\section{Premises and notation}

A force field is the set of derivatives of the potential energy at a reference geometry. We construct force fields at a geometry where the first derivatives need not vanish, under four premises.

\begin{enumerate}
\item The molecule has $N$ nuclei with masses $M_\alpha$ and positions $\mathbf R_\alpha$. The column $x$ collects the $3N$ mass-weighted Cartesian coordinates, the components of $\sqrt{M_\alpha}\,\mathbf R_\alpha$. The kinetic energy is $\tfrac12\dot x^T\dot x$.
\item The nuclei move on one Born--Oppenheimer surface $E(x)$. It is smooth near the reference geometry $x_0$ and \emph{invariant}, that is, unchanged by rigid translations and rotations.
\item The geometry $x_0$ is prescribed. It is either nonlinear, with $n=3N-6$ internal degrees of freedom, or diatomic, with $n=1$. In both cases the infinitesimal rigid displacements of $x_0$ span a space of dimension $3N-n$.
\item An \emph{internal set} $q$ consists of $n$ smooth invariant functions $q_i(x)$ whose gradients are linearly independent at $x_0$. Near $x_0$ they label the geometries up to rigid motion, so that $E(x)=V(q(x))$.
\end{enumerate}

Derivatives are taken at $x_0$ unless an argument is shown, and $q^0=q(x_0)$. The indices $a,b$ are Cartesian and $i,j,k,l$ are internal. Gradients are columns, and the force is minus the gradient. The energy derivatives are
\begin{equation}
\gamma_a=\frac{\partial E}{\partial x_a},\quad
(H_x)_{ab}=\frac{\partial^2E}{\partial x_a\partial x_b},\quad
g_i=\frac{\partial V}{\partial q_i},\quad
F_{ij}=\frac{\partial^2V}{\partial q_i\partial q_j}.
\end{equation}
The coordinate derivatives are
\begin{equation}
B_{ia}=\frac{\partial q_i}{\partial x_a},\qquad
B'^{(i)}_{ab}=\frac{\partial^2q_i}{\partial x_a\partial x_b}.
\end{equation}
Thus $B$ is the $n\times3N$ Wilson matrix in mass-weighted form, and each $B'^{(i)}$ is a symmetric $3N\times3N$ matrix. A superscript $p$ marks the corresponding quantities of another internal set $p$.

\section{Chain rule and projector}

Differentiate $E(x)=V(q(x))$ at a general point:
\begin{equation}
\frac{\partial E}{\partial x_a}(x)=\sum_i\frac{\partial V}{\partial q_i}(q(x))\,\frac{\partial q_i}{\partial x_a}(x).
\end{equation}
A second derivative acts on both factors of each term. At $x_0$,
\begin{equation}\label{eq:chain}
\gamma=B^Tg,\qquad H_x=B^TFB+C,\qquad C\equiv\sum_i g_iB'^{(i)}.
\end{equation}
The matrix $C$ is the curvature of the coordinates weighted by the gradient.

By premise 4, $B$ has rank $n$, so $G=BB^T$ is positive definite. Define
\begin{equation}\label{eq:proj}
A=B^TG^{-1},\qquad P=AB=B^TG^{-1}B.
\end{equation}
Direct multiplication gives
\begin{equation}\label{eq:projprop}
BA=1,\qquad P^2=P=P^T,\qquad BP=B,\qquad PB^T=B^T.
\end{equation}
Hence $P$ is the orthogonal projector whose kernel is the kernel of $B$.

A rigid displacement $t$ leaves every $q_i$ unchanged, so $Bt=0$. The kernel of $B$ has dimension $3N-n$, and by premise 3 the rigid displacements fill it. Therefore $1-P$ projects on the rigid displacements, and $P$ is the same for every internal set.

Multiply Eq.~\eqref{eq:chain} by $A^T$ from the left, and its second relation also by $A$ from the right. With $BA=1$,
\begin{equation}\label{eq:inverse}
g=A^T\gamma,\qquad F=A^T(H_x-C)A.
\end{equation}
The Cartesian gradient thus fixes $g$, which fixes $C$, which together with $H_x$ fixes $F$. Equations~\eqref{eq:chain} and \eqref{eq:inverse} also show that $g=0$ if and only if $\gamma=0$: stationarity does not depend on the coordinates.

\section{Rigid motions and the Cartesian Hessian}

A translation along a unit vector $\mathbf w$ has a constant direction $\tau$ with components $\sqrt{M_\alpha}\,\mathbf w$. A rotation about $\mathbf w$ has the direction $\Omega x$, where the antisymmetric matrix $\Omega$ acts as $\mathbf w\times{}$ on the three components of each nucleus. Invariance of $E$ means that, at every $x$ near $x_0$,
\begin{equation}
\tau^T\nabla E(x)=0,\qquad (\Omega x)^T\nabla E(x)=0.
\end{equation}
Differentiate both identities and set $x=x_0$. The first gives $H_x\tau=0$. The second gives $H_x\Omega x_0+\Omega^T\gamma=0$. Since $\Omega^T=-\Omega$,
\begin{equation}\label{eq:rot}
H_x\tau=0,\qquad H_x\,\Omega x_0=\Omega\gamma.
\end{equation}
If $\Omega\gamma=0$ for three independent axes, the gradient on each nucleus is parallel to all three and so vanishes. Hence $H_x$ annihilates all rigid displacements if and only if $\gamma=0$.

The Cartesian subtraction $E(x)-\gamma^T(x-x_0)$ gives a surface that is stationary at $x_0$ and still has the Hessian $H_x$. Were this surface invariant, Eq.~\eqref{eq:rot} with zero gradient would make $H_x$ annihilate all rigid displacements. For $\gamma\ne0$ this is false, so the Cartesian subtraction destroys rotational invariance.

\section{Discarding the gradient in an internal set}

To \emph{discard the gradient in the set $q$} is to replace $E$ by the shifted surface
\begin{equation}\label{eq:shift}
E^q(x)=E(x)-\sum_i g_i\,[q_i(x)-q_i^0],
\end{equation}
with the $g_i$ held at their reference values. This surface has three properties.

\begin{enumerate}
\item It is invariant, because $E$ and the $q_i$ are.
\item It is stationary at $x_0$, because its gradient is $\gamma-B^Tg=0$.
\item Its second and higher derivatives with respect to $q$ are those of $V$, because the subtracted term is linear in $q$.
\end{enumerate}

Differentiate Eq.~\eqref{eq:shift} twice with respect to $x$ and use Eq.~\eqref{eq:chain}. The Cartesian Hessian of the shifted surface is
\begin{equation}\label{eq:Hq}
\boxed{H^q=H_x-\sum_i g_iB'^{(i)}=B^TFB.}
\end{equation}
By Eq.~\eqref{eq:projprop},
\begin{equation}\label{eq:PHqP}
PH^qP=H^q,
\end{equation}
so $H^q$ annihilates all $3N-n$ rigid displacements. In this sense it is an invariant Hessian. The cancellation can be traced term by term. Equation~\eqref{eq:rot} holds for any invariant function, and so for each $q_i$. Weighting with $g_i$ and summing gives $C\,\Omega x_0=\Omega B^Tg=\Omega\gamma$, which cancels $H_x\Omega x_0$.

Small displacements $\xi=x-x_0$ on the shifted surface obey $\ddot\xi=-H^q\xi$ in the harmonic approximation. The normal modes are the orthonormal eigenvectors $\ell_m$ in the range of $P$:
\begin{equation}\label{eq:modes}
H^q\ell_m=\lambda_m\ell_m,\qquad m=1,\dots,n.
\end{equation}
For $\lambda_m>0$ the angular frequency is $\omega_m=\sqrt{\lambda_m}$ and the wavenumber is $\tilde\nu_m=\omega_m/(2\pi c)$. Multiplying Eq.~\eqref{eq:modes} by $B$ gives
\begin{equation}\label{eq:GF}
GF\,(B\ell_m)=\lambda_m\,(B\ell_m).
\end{equation}
Since $B$ is one-to-one on the range of $P$, the $\lambda_m$ are the $n$ eigenvalues of $GF$.

\section{Two internal sets}

Let $p$ be a second internal set. Both sets label the same geometries, so $q=q(p)$ near $p^0=p(x_0)$, with an invertible Jacobian $J_{ik}=\partial q_i/\partial p_k$. The chain rule applied to $q(p(x))$ and to $V(q(p))$ gives
\begin{equation}\label{eq:first}
B=JB^p,\qquad g^p=J^Tg.
\end{equation}
Differentiate $\partial V/\partial p_k=\sum_i(\partial V/\partial q_i)(\partial q_i/\partial p_k)$ with respect to $p_l$. The product rule gives
\begin{equation}\label{eq:Fp}
\boxed{F^p=J^TFJ+K,\qquad K_{kl}=\sum_i g_i\,\frac{\partial^2q_i}{\partial p_k\partial p_l}.}
\end{equation}
The first term is the transformation law of a tensor. The second is linear in the gradient.

Discard the gradient in $p$. Equation~\eqref{eq:Hq}, written for that set, gives $H^p=(B^p)^TF^pB^p$. Insert Eq.~\eqref{eq:Fp} and use $JB^p=B$:
\begin{equation}\label{eq:Delta}
H^p=H^q+\Delta,\qquad \Delta=(B^p)^TKB^p.
\end{equation}
Because $B^p$ has rank $n$, $\Delta$ vanishes if and only if $K$ does.

The two Hessians belong to two different surfaces. Subtract Eq.~\eqref{eq:shift} from its counterpart for $p$ and use $g^p=J^Tg$:
\begin{equation}\label{eq:surfaces}
E^p-E^q=g^T\left[q(p)-q^0-J(p-p^0)\right].
\end{equation}
The bracket is the nonlinear part of the coordinate transformation. Its quadratic term gives $\tfrac12(p-p^0)^TK(p-p^0)$. Its cubic and higher terms change the anharmonic force constants, again linearly in $g$. Three consequences follow.

\begin{enumerate}
\item If $g=0$, then $E^p=E^q=E$, and all internal sets give the same frequencies.
\item If $q$ is an affine function of $p$, the bracket vanishes. The two shifted surfaces then coincide, whatever the gradient.
\item Rewriting the fixed surface $E^q$ in the set $p$ leaves its frequencies unchanged, because its gradient is zero and its $K$ vanishes. The set that matters is the one in which the gradient is discarded.
\end{enumerate}

\section{Rectilinear projection}

The matrix $PH_xP$ also annihilates all rigid displacements. It is the Hessian of $E(x_0+P\xi)$ with respect to $\xi$, so it measures curvature along straight lines orthogonal to the rigid displacements of $x_0$. Multiply $H_x=H^q+C$ by $P$ on both sides and use Eq.~\eqref{eq:PHqP}:
\begin{equation}\label{eq:PHP}
\boxed{PH_xP-H^q=P\Big(\sum_i g_iB'^{(i)}\Big)P.}
\end{equation}
The shift removes all of $C$, whereas the projection retains its internal block $PCP$. As $PCP=B^T(A^TCA)B$, the two prescriptions agree if and only if $A^TCA=0$.

The projection is itself the result of discarding the gradient in a particular set. Define $n$ parameters $s$ by
\begin{equation}
q(s)=q(x_0+As).
\end{equation}
The Jacobian at $s=0$ is $BA=1$. By the inverse function theorem $s$ is a smooth function of $q$ near $q^0$. It is therefore an internal set, with $J=1$ and $B^s=B$. The energy in this set is $E(x_0+As)$, whose argument is linear in $s$. Hence
\begin{equation}
F^s=A^TH_xA,\qquad H^s=B^TA^TH_xAB=PH_xP.
\end{equation}
The matrix of second derivatives of $q_i(s)$ is $A^TB'^{(i)}A$, so $K=A^TCA$. Equation~\eqref{eq:PHP} is thus the case $p=s$ of Eq.~\eqref{eq:Delta}.

\section{Dependence of the frequencies on the set}

To define an order in $g$, keep $x_0$ and $F$ fixed and scale the gradient by a parameter $\eta$:
\begin{equation}
E_\eta(x)=E^q(x)+\eta\,g^T[q(x)-q^0].
\end{equation}
This surface has the internal gradient $\eta g$, and $\eta=1$ restores $E$. Discarding its gradient in $q$ gives $H^q$ for every $\eta$. Discarding it in $p$ gives $H^q+\eta\Delta$.

Let $\lambda_m$ be a nondegenerate eigenvalue in Eq.~\eqref{eq:modes}. Differentiate the eigenvalue equation of $H^q+\eta\Delta$ at $\eta=0$:
\begin{equation}
(H^q-\lambda_m)\frac{d\ell_m}{d\eta}+\Delta\,\ell_m=\frac{d\lambda_m}{d\eta}\,\ell_m.
\end{equation}
Multiply from the left by $\ell_m^T$. The first term drops out because $H^q$ is symmetric, leaving $d\lambda_m/d\eta=\ell_m^T\Delta\,\ell_m$. Write $L_m=B^p\ell_m$ for the mode in the set $p$. For $\lambda_m>0$, use $d\lambda_m=2\omega_m\,d\omega_m$ to obtain
\begin{equation}\label{eq:pert}
\boxed{\omega_m^p-\omega_m^q=\frac{\eta}{2\omega_m^q}\sum_{i,k,l}g_i\,\frac{\partial^2q_i}{\partial p_k\partial p_l}\,(L_m)_k(L_m)_l+O(\eta^2).}
\end{equation}
The frequencies depend on the set at first order in the gradient, unless the sum vanishes for the mode considered. For a degenerate level, degenerate perturbation theory gives the slopes $d\lambda/d\eta$ as the eigenvalues of $\Delta$ restricted to that level.

The trace of Eq.~\eqref{eq:Delta} gives a sum rule without remainder:
\begin{equation}
\sum_m(\lambda_m^p-\lambda_m^q)=\operatorname{tr}\Delta=\operatorname{tr}(G^pK).
\end{equation}

For $g\neq0$ the premises put no bound on the difference. Choose an index $j$ with $g_j\ne0$ and any symmetric $n\times n$ matrix $S$. Define $p$ near $p=0$ by
\begin{equation}
q_j=q_j^0+p_j+\frac{p^TSp}{2g_j},\qquad q_i=q_i^0+p_i\quad(i\ne j).
\end{equation}
Then $J=1$ and $K=S$, so $F^p=F+S$ can be any symmetric matrix. Harmonic frequencies at a non-stationary geometry are therefore undefined until the set is specified.

The choice of set decides which error of a surface is removed. Suppose $E=W+U$, where $W$ is an invariant surface stationary at $x_0$ and $U$ is an invariant error. Equation~\eqref{eq:chain} for $W$ has no gradient term, so its Cartesian Hessian is $H_W=B^TW_{qq}B$, where the subscript $qq$ denotes the matrix of second derivatives in $q$. Since $F=W_{qq}+U_{qq}$,
\begin{equation}
H^q-H_W=B^TU_{qq}B.
\end{equation}
If $U$ is affine in $q$, the shift~\eqref{eq:shift} reduces it to a constant, and the whole force field of $W$ is recovered.

\section{The diatomic molecule}

\subsection{Bond length}

Write the bond vector as $\mathbf R_2-\mathbf R_1=Zx$, with the $3\times6$ matrix
\begin{equation}
Z=\begin{pmatrix}-M_1^{-1/2}\,1_3&M_2^{-1/2}\,1_3\end{pmatrix},\qquad
ZZ^T=\frac{1_3}{\mu},\qquad \mu=\frac{M_1M_2}{M_1+M_2}.
\end{equation}
Take $q=r=|Zx|$. Let $r_0$ be the reference length, $e$ the unit vector along the reference bond, and $f_k$ the $k$th derivative of $V(r)$ at $r_0$. The length of a vector has the gradient $e$ and the Hessian $(1_3-ee^T)/r_0$ with respect to that vector. Hence
\begin{equation}
B=e^TZ,\qquad B'=\frac{Z^T(1_3-ee^T)Z}{r_0},\qquad G=\frac1\mu,\qquad P=\mu Z^Tee^TZ.
\end{equation}
With $g=f_1$ and $F=f_2$, Eq.~\eqref{eq:chain} becomes
\begin{equation}\label{eq:Hdi}
H_x=Z^T\Big[f_2\,ee^T+\frac{f_1}{r_0}(1_3-ee^T)\Big]Z.
\end{equation}
Apply this matrix to $Z^Tv$ and use $ZZ^T=1_3/\mu$. The choice $v=e$ is the stretch, and the two choices $v\perp e$ are rotations. Their eigenvalues are
\begin{equation}\label{eq:eig}
\lambda_{\rm str}=\frac{f_2}{\mu},\qquad \lambda_{\rm rot}=\frac{f_1}{\mu r_0}\quad\text{(twice)}.
\end{equation}
The three translations satisfy $Z\tau=0$ and have the eigenvalue zero.

Since $ZP=ee^TZ$ and $(1_3-ee^T)e=0$, we have $PB'P=0$. By Eq.~\eqref{eq:PHP}, projection and discarding the gradient in $r$ coincide for a diatomic molecule:
\begin{equation}\label{eq:Hr}
PH_xP=H^r=f_2\,B^TB.
\end{equation}

\subsection{Other coordinates}

Let $p(r)$ have the derivatives $p_r\ne0$ and $p_{rr}$ at $r_0$. The chain rule gives
\begin{equation}
g^p=\frac{f_1}{p_r},\qquad B^p=p_rB,\qquad (B')^p=p_{rr}B^TB+p_rB'.
\end{equation}
Subtract $g^p(B')^p$ from Eq.~\eqref{eq:Hdi}. The term $f_1B'$ cancels, and
\begin{equation}\label{eq:kappa}
H^p=\kappa_pB^TB,\qquad \kappa_p=f_2-f_1\frac{p_{rr}}{p_r},\qquad \omega_p^2=\frac{\kappa_p}{\mu}.
\end{equation}
The difference in Eq.~\eqref{eq:PHP} is now $f_1(p_{rr}/p_r)B^TB$, which is nonzero when $f_1p_{rr}\ne0$.

Take the inverse distance $u$ and the Simons--Parr--Finlan coordinate $\rho$:
\begin{equation}
u=\frac1r,\qquad \rho=\frac{r-r_0}{r}=1-r_0u.
\end{equation}
At the reference, $r=1/u$ has the first two derivatives $-r_0^2$ and $2r_0^3$, and $r=r_0/(1-\rho)$ has $r_0$ and $2r_0$. Equation~\eqref{eq:Fp} and $G^p=p_r^2/\mu$ give
\begin{align}
F^u&=r_0^4f_2+2r_0^3f_1,& G^u&=\frac{1}{\mu r_0^4},\label{eq:Fu}\\
F^\rho&=r_0^2f_2+2r_0f_1,& G^\rho&=\frac{1}{\mu r_0^2}.\label{eq:Frho}
\end{align}
By Eq.~\eqref{eq:GF}, $\omega_p^2=G^pF^p$, so
\begin{equation}\label{eq:three}
\kappa_r=f_2,\qquad \kappa_u=\kappa_\rho=f_2+\frac{2f_1}{r_0}.
\end{equation}
This agrees with Eq.~\eqref{eq:kappa}, since $p_{rr}/p_r=-2/r_0$ for both coordinates. They give the same result because $\rho$ is affine in $u$.

As functions of $r$, the shifted surfaces are
\begin{equation}
E^r=V-f_1(r-r_0),\qquad E^u=E^\rho=V-f_1r_0\,\frac{r-r_0}{r}.
\end{equation}
Their difference is
\begin{equation}
E^u-E^r=f_1\frac{(r-r_0)^2}{r}=f_1\Big(r-2r_0+\frac{r_0^2}{r}\Big).
\end{equation}
Differentiating $k\ge2$ times at $r_0$ gives
\begin{equation}\label{eq:higher}
\frac{d^kE^r}{dr^k}=f_k,\qquad \frac{d^kE^u}{dr^k}=f_k+(-1)^k\,\frac{k!\,f_1}{r_0^{k-1}}.
\end{equation}
In particular, the cubic constants differ by $-6f_1/r_0^2$.

For $\kappa_r>0$ and $\kappa_u>0$, Eq.~\eqref{eq:three} gives the frequency ratio
\begin{equation}\label{eq:ratio}
\frac{\omega_u}{\omega_r}=\sqrt{1+2\epsilon}=1+\epsilon-\frac{\epsilon^2}{2}+O(\epsilon^3),\qquad
\epsilon=\frac{f_1}{r_0f_2}=\frac{\lambda_{\rm rot}}{\lambda_{\rm str}}.
\end{equation}
The linear term is Eq.~\eqref{eq:pert} for a single mode.

Let $V$ have a minimum at $r_{\min}$ with curvature $\kappa_{\min}>0$, and put $\delta=r_0-r_{\min}$. Taylor expansion about the minimum gives $f_1=\kappa_{\min}\delta+O(\delta^2)$ and $f_2=\kappa_{\min}+O(\delta)$. The curvature cancels in the leading term of $\epsilon$:
\begin{equation}\label{eq:offset}
\frac{\omega_u-\omega_r}{\omega_r}=\frac{\delta}{r_0}+O(\delta^2).
\end{equation}
To first order, the relative difference of the frequencies equals the relative offset of the reference from the minimum.

\section{Numerical illustration: a model of N$_2$}

Take two nitrogen nuclei, each with the given atomic mass 14.003 amu, so that $\mu=7.0015$ amu. Represent the surface by a Morse function,
\begin{equation}
V(r)=D\left[1-\exp\{-\beta(r-r_{\min})\}\right]^2,
\end{equation}
with the assumed parameters $D=10$ eV, $\beta=2.7$ \AA$^{-1}$ and $r_{\min}=1.08$ \AA. The reference distance plays the role of the experimental $r_e$ and has the assumed value $r_0=1.10$ \AA. Thus $\delta=0.02$ \AA. All results below are those of this model.

With $y=\exp(-\beta\delta)$, differentiation gives
\begin{align}
f_1&=2D\beta\,y(1-y)=2.689\ \text{eV\,\AA}^{-1},\\
f_2&=2D\beta^2y(2y-1)=123.61\ \text{eV\,\AA}^{-2},\\
f_3&=-2D\beta^3y(4y-1)=-1040.5\ \text{eV\,\AA}^{-3}.
\end{align}
By Eq.~\eqref{eq:eig}, the unmodified Hessian $H_x$ has a stretch at 2191.1 cm$^{-1}$ and two rotational eigenvalues that correspond to 308.2 cm$^{-1}$. Projection sends the rotational eigenvalues to zero, and so does each of the three shifts.

The table follows from Eqs.~\eqref{eq:Fu}--\eqref{eq:three} and \eqref{eq:higher}. It lists the second and third derivatives of each shifted surface with respect to $r$ at $r_0$, and the harmonic wavenumber. By Eq.~\eqref{eq:Hr}, the curvature and wavenumber in the first row are also those of $PH_xP$.

\begin{center}
\begin{tabular}{lccc}
\hline
Gradient discarded in & $\kappa_p$ (eV\,\AA$^{-2}$) & $d^3E^p/dr^3$ (eV\,\AA$^{-3}$) & $\tilde\nu_p$ (cm$^{-1}$)\\
\hline
$r$ & $123.61$ & $-1040.5$ & $2191.1$\\
$u=1/r$ & $128.50$ & $-1053.8$ & $2234.0$\\
$\rho=(r-r_0)/r$ & $128.50$ & $-1053.8$ & $2234.0$\\
\hline
\end{tabular}
\end{center}

The coordinates $u$ and $\rho$ give a wavenumber higher than that from $r$ by 42.92 cm$^{-1}$. The expansion parameter is $\epsilon=0.0198$, and its leading term from Eq.~\eqref{eq:offset} is $\delta/r_0=0.0182$. The linear term of Eq.~\eqref{eq:ratio} gives a difference of 43.34 cm$^{-1}$, and including the quadratic term gives 42.91 cm$^{-1}$.

Finally, move $r_{\min}$ at fixed $r_0$, $D$ and $\beta$. Halving $\delta$ gives $\tilde\nu_u-\tilde\nu_r=21.54$ cm$^{-1}$, about half the previous difference. Replacing $\delta$ by $-\delta$ makes $f_1$ negative and gives $-43.70$ cm$^{-1}$. At $\delta=0$ the gradient vanishes, $f_2=2D\beta^2$, and the three coordinates give the same wavenumber, 2379.7 cm$^{-1}$.

How much does the choice of coordinate matter as the minimum moves away from the reference? The plot shows $\tilde\nu_r$ and $\tilde\nu_u=\tilde\nu_\rho$ against $r_{\min}$ at fixed $r_0=1.10$ Å, $D=10$ eV and $\beta=2.7$ Å$^{-1}$. The curves cross at $r_{\min}=r_0$, where the gradient vanishes, and separate at first order in $\delta$, with $\tilde\nu_u$ the higher for $r_{\min}<r_0$ and the lower for $r_{\min}>r_0$.

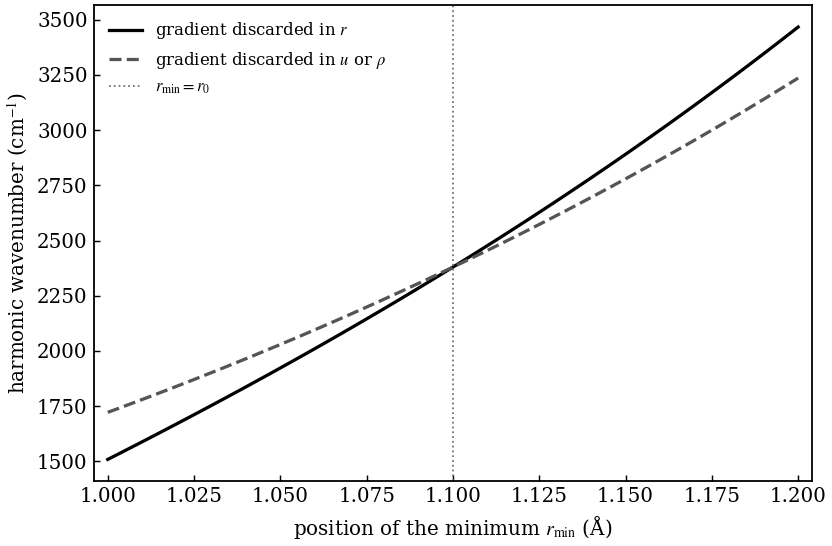

